**Prediction: the same figure at one tenth of the Fermi temperature**

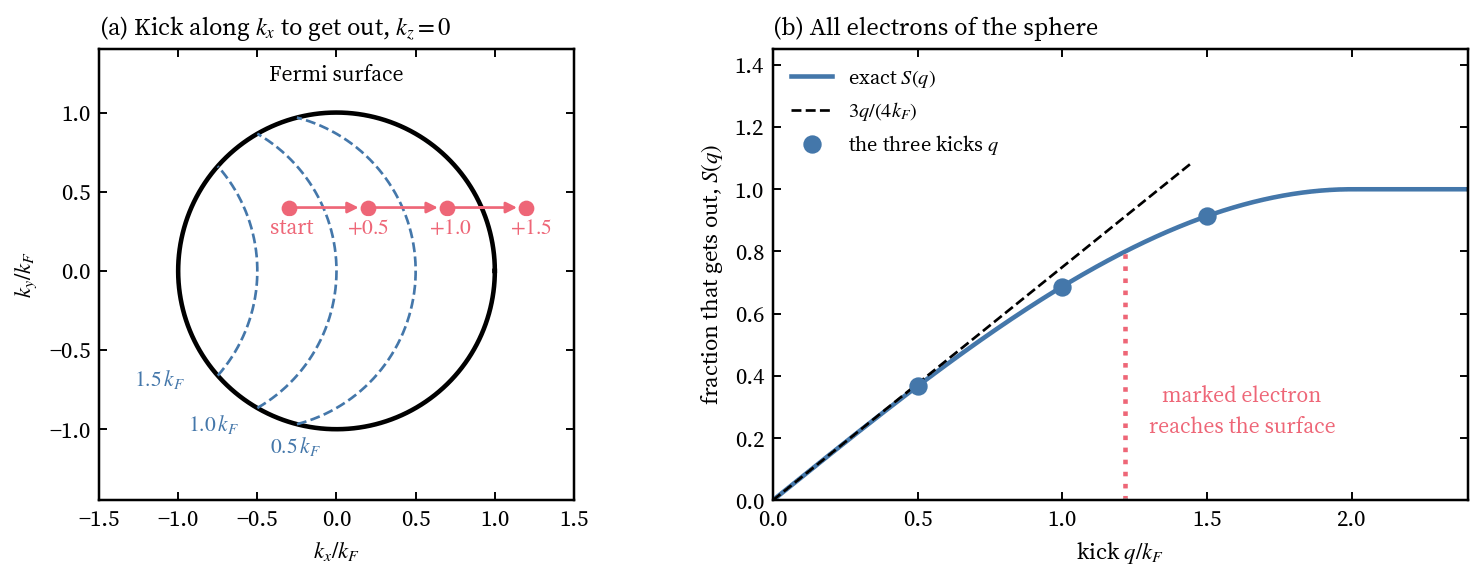

Follow the salmon electron in panel (a). It belongs to an unpolarized electron gas at zero temperature, treated at the Hartree–Fock level: plane waves fill a sphere of radius $k_F$. Each label gives the total kick $q$ from the start, and the electron gets out only if it lands on an empty state, beyond the black circle. Panel (b) gives the fraction $S(q)$ of all electrons that succeed.

Now change only the temperature, to $T=0.1\,T_F$, where $k_BT_F=E_F$ is the Fermi energy. Keep the density fixed, let $k_F$ keep its cold value, and fill the plane waves with free-electron Fermi–Dirac occupations. "Gets out" then has to mean "finds an empty state", with a probability between 0 and 1.

**The marked electron.** Its energy in units of $E_F$ is its squared distance from the centre of panel (a). At the stop $+1.0$ this is $0.7^2+0.4^2=0.65$. With the chemical potential at $0.992\,E_F$, the chance that this state is empty is

$$\frac{1}{1+e^{(0.992-0.65)/0.1}}\approx 0.03 .$$

A kick that failed with certainty now succeeds about once in thirty tries. At the dotted line in panel (b), where the electron reaches the old surface, the chance is about one half. It climbs from 10% to 90% between $q\approx1.08\,k_F$ and $1.33\,k_F$. I therefore predict that the black circle becomes a graded band, and that the dotted line becomes the middle of a ramp.

**All electrons, small kicks.** The cold curve starts at zero because a tiny kick frees only a thin skin of electrons. In the warm gas, partly empty states already lie next to partly filled ones. The energy integral of $f(1-f)$, with $f$ the occupation, is $k_BT$, and the density of states per electron at the surface is $3/(2E_F)$. The curve should therefore start at

$$S(q\to0)\approx\frac{3}{2}\,\frac{T}{T_F}=0.15 .$$

It should also start flat. Kicks $\mathbf q$ and $-\mathbf q$ are equivalent, and with smooth occupations $S$ has no cusp at $q=0$, so the linear term is gone. The dashed line loses its role as the tangent at the origin. This intercept belongs to independent electrons; Coulomb correlation would suppress it in the interacting gas.

**All electrons, large kicks.** The warm curve cannot lie above the cold one everywhere. Summed over all possible kicks, each occupied state is carried onto every other occupied state exactly once, so the total number of blocked landings depends only on the density. Hence

$$\int_0^\infty [1-S(q)]\,q^2\,dq$$

is the same at both temperatures. Extra success at small $q$ must be paid for by extra failure at large $q$.

The place where the gain turns into a loss follows from averaging the overlap of two spheres over the thermal spread of their radii. To leading order in temperature, for kicks well above $k_F\,T/T_F$ and not too close to $2k_F$,

$$\Delta S\approx\frac{\pi^2}{16}\left(\frac{T}{T_F}\right)^2\left(\frac{2k_F}{q}-\frac{q}{k_F}\right).$$

The bracket vanishes at $q=\sqrt2\,k_F$, so the warm and cold curves should cross between the second and third blue points. The first point should rise by about 0.02. The third should sink by only about 0.001, too little to see. The sharp arrival at $S=1$ also goes: beyond $2k_F$ a faint shortfall remains, because some electrons can still land on thermally occupied states.

**Where the two panels part company.** Read the height of the cold curve at the top of the dotted line. At this kick the formula gives a shift of less than 0.003, only about a fifth of the thickness of the drawn line, so the warm curve should pass through the height you just read. Yet for the marked electron this is exactly where heating has turned a step from 0 to 1 into an even chance. Other electrons, starting elsewhere in the sphere, gain and lose in nearly equal measure. For these independent electrons, the value of $S$ at this one kick hardly reveals the temperature; the intercept at $q=0$, raised from 0 to 0.15, shows it at once.